## Appendix: Step regularity in the equivalence of a staircase and a smooth edge

A regular staircase edge of sufficiently short period images without ripple. Displacing its steps can open spatial frequencies that the pupil transmits, and the image contour then ripples in first order of the displacement.

### A.1 Imaging model

All lengths are at wafer scale. The mask is thin and binary, and the imaging is scalar, in focus and free of aberrations. The edge is infinitely long. The coordinate $u$ runs along its mean line, and $v$ runs along the normal, towards the clear side. With $\Theta$ the unit step and $h(u)$ the edge profile, the amplitude transmission and its spectrum are

$$t=\Theta\big(v-h(u)\big),\qquad T(g,f)=\iint t\,e^{-2\pi i(gu+fv)}\,du\,dv .$$

We write $\operatorname{sinc}x=\sin x/x$, and $\delta$ denotes the Dirac function.

For wavelength $\lambda$ and numerical aperture NA, the pupil radius is $f_c=\mathrm{NA}/\lambda$. The source is a uniform disc of radius $\sigma f_c$, with $0<\sigma<1$, made of mutually incoherent points $(p,q)$. A source point sends the mask component $(g,f)$ through the pupil if

$$(g+p)^2+(f+q)^2<f_c^2 .$$

The field $E$ is the inverse transform of the transmitted components. The intensity is $I=\langle|E|^2\rangle$, where the brackets denote the source average, so that a clear mask gives $I=1$.

The fraction $\Omega(\rho)$ of the source that transmits a component of modulus $\rho=\sqrt{g^2+f^2}$ is the overlap area of two discs divided by the source area. With $r=\rho/f_c$, it equals 1 for $r\le1-\sigma$ and 0 for $r\ge1+\sigma$. Between these limits,

$$\Omega=\frac{\sigma^2\theta_1+\theta_2-r\sigma\sin\theta_1}{\pi\sigma^2},\qquad \cos\theta_1=\frac{r^2+\sigma^2-1}{2r\sigma},\qquad \cos\theta_2=\frac{r^2+1-\sigma^2}{2r}. \tag{1}$$

### A.2 Where regularity enters

Take a diagonal edge built from treads and risers of equal length $a$, both called facets. The profile $h$ is a triangular wave of period $P=\sqrt2\,a$ and peak-to-valley height $w=a/\sqrt2=P/2$. Facet $j$ has slope $(-1)^j$ and its midpoint at $u_j=jw$, $v=0$.

Regularity enters through the identity $h(u+P)=h(u)$, which confines the spectrum to the lines $g=m/P$ with integer $m$. Every line with $m\ne0$ has $\rho\ge1/P$ and is blocked for all source points if

$$P<\frac{\lambda}{(1+\sigma)\,\mathrm{NA}} . \tag{2}$$

The remaining line, $m=0$, is the transform of the average of $t$ along the edge, so the image does not depend on $u$. Since $h$ takes all values between $-w/2$ and $w/2$ with equal weight, this average is a linear ramp of width $w$. Its spectrum is

$$T_0(f)=\left[\frac{\delta(f)}{2}+\mathrm{PV}\frac{1}{2\pi i f}\right]\operatorname{sinc}(\pi fw), \tag{3}$$

where PV denotes the principal value. The bracket is the spectrum of a sharp edge. The ramp reduces it by the relative amount $(\pi fw)^2/6$, to leading order in $fw$.

For one source point, the pupil transmits $f_-<f<f_+$, with $f_\pm=-q\pm\sqrt{f_c^2-p^2}$. This interval contains $f=0$ because $\sigma<1$. On the mean line, the field and its normal derivative are

$$E_0=\frac12-\frac{iL}{2\pi},\qquad L=\mathrm{PV}\!\int_{f_-}^{f_+}\frac{\operatorname{sinc}(\pi fw)}{f}\,df,\qquad \partial_vE_0=\int_{f_-}^{f_+}\operatorname{sinc}(\pi fw)\,df . \tag{4}$$

Reversing $q$ mirrors the interval, so $L$ is odd in $q$. The derivative is real and $\operatorname{Re}E_0=1/2$. The image slope $S=2\operatorname{Re}\langle E_0^*\,\partial_vE_0\rangle$ therefore equals $\langle\partial_vE_0\rangle$, and averaging over the source before integrating over $f$ gives

$$S=\int_{-\infty}^{\infty}\operatorname{sinc}(\pi fw)\,\Omega(|f|)\,df . \tag{5}$$

### A.3 First correction for displaced steps

Now move each facet along its own normal, towards the clear side, by

$$\varepsilon_j=\varepsilon\cos(2\pi\nu u_j),$$

and lengthen or shorten the facets so that they still meet. The edge remains a right-angled staircase, but its steps vary with the modulation period $\Lambda=1/\nu$. We take $\varepsilon\ll a$ and $\varepsilon f_c\ll1$ and work to first order in $\varepsilon$.

Each displacement darkens a strip of length $a$ and signed width $\varepsilon_j$. The corner pieces have areas $|\varepsilon_j\varepsilon_{j+1}|$ and are of second order. Integrating the Fourier kernel along each facet gives

$$\Delta T=-a\sum_j\varepsilon_j\,e^{-2\pi igu_j}\operatorname{sinc}\!\big[\pi w\big(f+(-1)^jg\big)\big].$$

The even and the odd facets each form a lattice of period $P$, and the two lattices are offset by $P/2$. Poisson summation over each, with $a/P=1/\sqrt2$, yields

$$\Delta T=-\frac{\varepsilon}{2\sqrt2}\sum_{\pm}\sum_m\delta\!\left(g\mp\nu-\frac mP\right)\Big\{\operatorname{sinc}[\pi w(f+g)]+(-1)^m\operatorname{sinc}[\pi w(f-g)]\Big\}. \tag{6}$$

Every line of the regular staircase thus acquires two sidebands. Those of the line $m=0$ lie at $g=\pm\nu$, and condition (2) does not exclude them from the pupil. We restrict the modulation to

$$\nu<\frac1P-(1+\sigma)f_c , \tag{7}$$

which keeps all sidebands with $m\ne0$ blocked. The two remaining sidebands share the form factor

$$F(\nu,f)=\tfrac12\Big\{\operatorname{sinc}[\pi w(f+\nu)]+\operatorname{sinc}[\pi w(f-\nu)]\Big\},$$

which is real and even in $f$. On the mean line they add the field

$$\Delta E=-\frac{\varepsilon}{\sqrt2}\left(K_+e^{2\pi i\nu u}+K_-e^{-2\pi i\nu u}\right),$$

where $K_\pm$ is the integral of $F$ over the values of $f$ that satisfy $(f+q)^2<f_c^2-(p\pm\nu)^2$.

The first-order intensity change is $\Delta I=2\operatorname{Re}\langle E_0^*\,\Delta E\rangle$. Because $F$ is even in $f$, both $K_\pm$ are even in $q$. Their products with the odd function $L$ vanish in the source average, which leaves $\Delta I=\operatorname{Re}\langle\Delta E\rangle$. The averages $\langle K_+\rangle$ and $\langle K_-\rangle$ have a common value $A(\nu)$, and hence

$$\Delta I=-\sqrt2\,\varepsilon A(\nu)\cos(2\pi\nu u),\qquad A(\nu)=\int_{-\infty}^{\infty}F(\nu,f)\,\Omega\!\left(\sqrt{\nu^2+f^2}\right)df . \tag{8}$$

Comparison with (5) shows that $A(0)=S$.

Define the image edge as the contour at the intensity that the regular staircase produces on its mean line. Its displacement $\Delta v$ obeys $S\,\Delta v+\Delta I=0$, so

$$\boxed{\;\Delta v(u)=\sqrt2\,\varepsilon\,M(\nu)\cos(2\pi\nu u),\qquad M(\nu)=\frac{A(\nu)}{A(0)}\;} \tag{9}$$

This holds within the model of Section A.1, under conditions (2) and (7), to first order in $\varepsilon$. At $\nu=0$ it gives $\Delta v=\sqrt2\,\varepsilon$, the rigid translation that results from moving all treads and risers by $\varepsilon$.

A smooth edge with the profile $h=\sqrt2\,\varepsilon\cos(2\pi\nu u)$ has the first-order change $\Delta t=-h(u)\,\delta(v)$. It therefore obeys (9) with $F$ replaced by 1 in both integrals. We call that transfer factor $M_s$.

### A.4 Size of the correction at the i-line

Let the wavelength be 365 nm and the step length 150 nm. The model projector has an assumed numerical aperture of 0.6 and an assumed $\sigma$ of 0.7. The period $P$ is then 212 nm, below the limit of 358 nm set by (2), and the ramp width $w$ is 106 nm.

For the regular staircase, $(\pi fw)^2/6$ is 5.0% at $f=f_c$. Equation (5) gives a slope of 0.301% of the clear-field intensity per nanometre, which is 2.1% below that of a sharp edge.

For the irregular staircase, take an assumed displacement amplitude $\varepsilon$ of 5 nm. Condition (7) requires $\Lambda$ to exceed 521 nm, which all periods in the table do. The intensity ripple is the amplitude $\sqrt2\,\varepsilon A$ from (8). The contour ripple is the peak-to-valley value $2\sqrt2\,\varepsilon M$ from (9).

| $\Lambda/P$ | $\Lambda$ (nm) | $M$ | $M_s$ | Intensity ripple (% of clear field) | Contour ripple (nm) |
|---|---|---|---|---|---|
| 3 | 636 | 0.372 | 0.387 | 0.79 | 5.3 |
| 4 | 849 | 0.589 | 0.603 | 1.25 | 8.3 |
| 6 | 1273 | 0.804 | 0.811 | 1.71 | 11.4 |
| 12 | 2546 | 0.957 | 0.959 | 2.04 | 13.5 |

Across these periods $M$ rises with $\Lambda$ and lies below $M_s$ by at most 3.9%. The staircase thus passes its placement errors to the image nearly as a smooth edge does.

The modulation period $\Lambda$ runs upward from the limit of 521 nm set by (7) in the plot of $M$ and $M_s$, drawn for $\lambda$ = 365 nm, $a$ = 150 nm, NA = 0.6 and $\sigma$ = 0.7. The staircase curve stays just below that of the smooth edge throughout. Short modulations are strongly damped, whereas at long periods both factors approach 1, the value for a rigid translation.

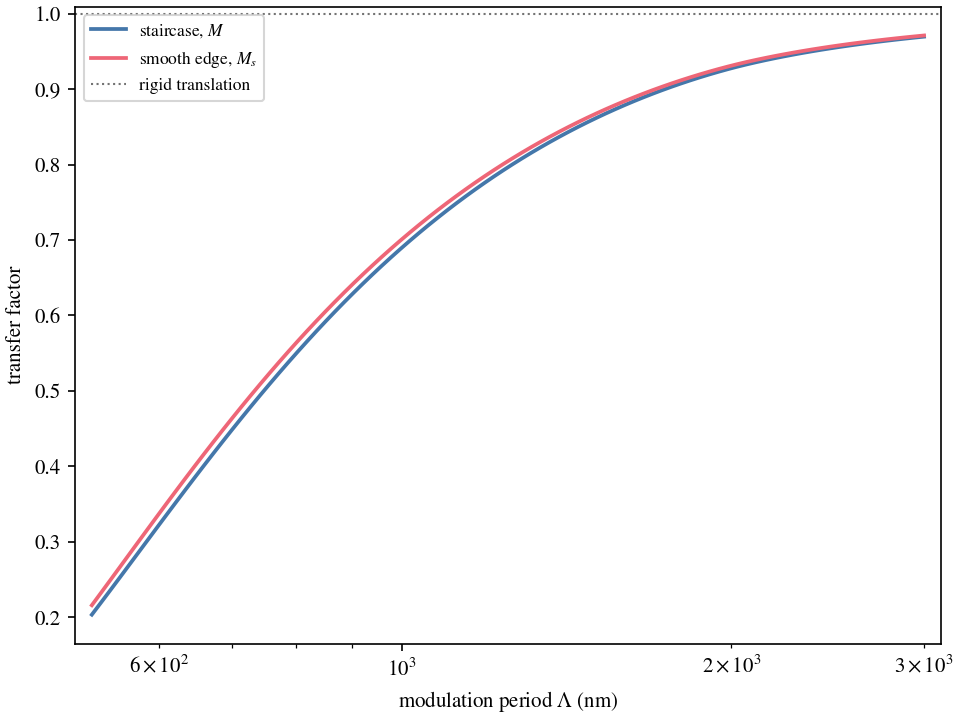

In this model the regular teeth, 106 nm from peak to valley, leave the contour straight, whereas displacements of 3.3% of the step length make it ripple by 5.3 to 13.5 nm. For an assumed tolerance of 2 nm from peak to valley, (9) limits $\varepsilon$ to 1.9 nm at $\Lambda=3P$ and to 0.74 nm at $\Lambda=12P$.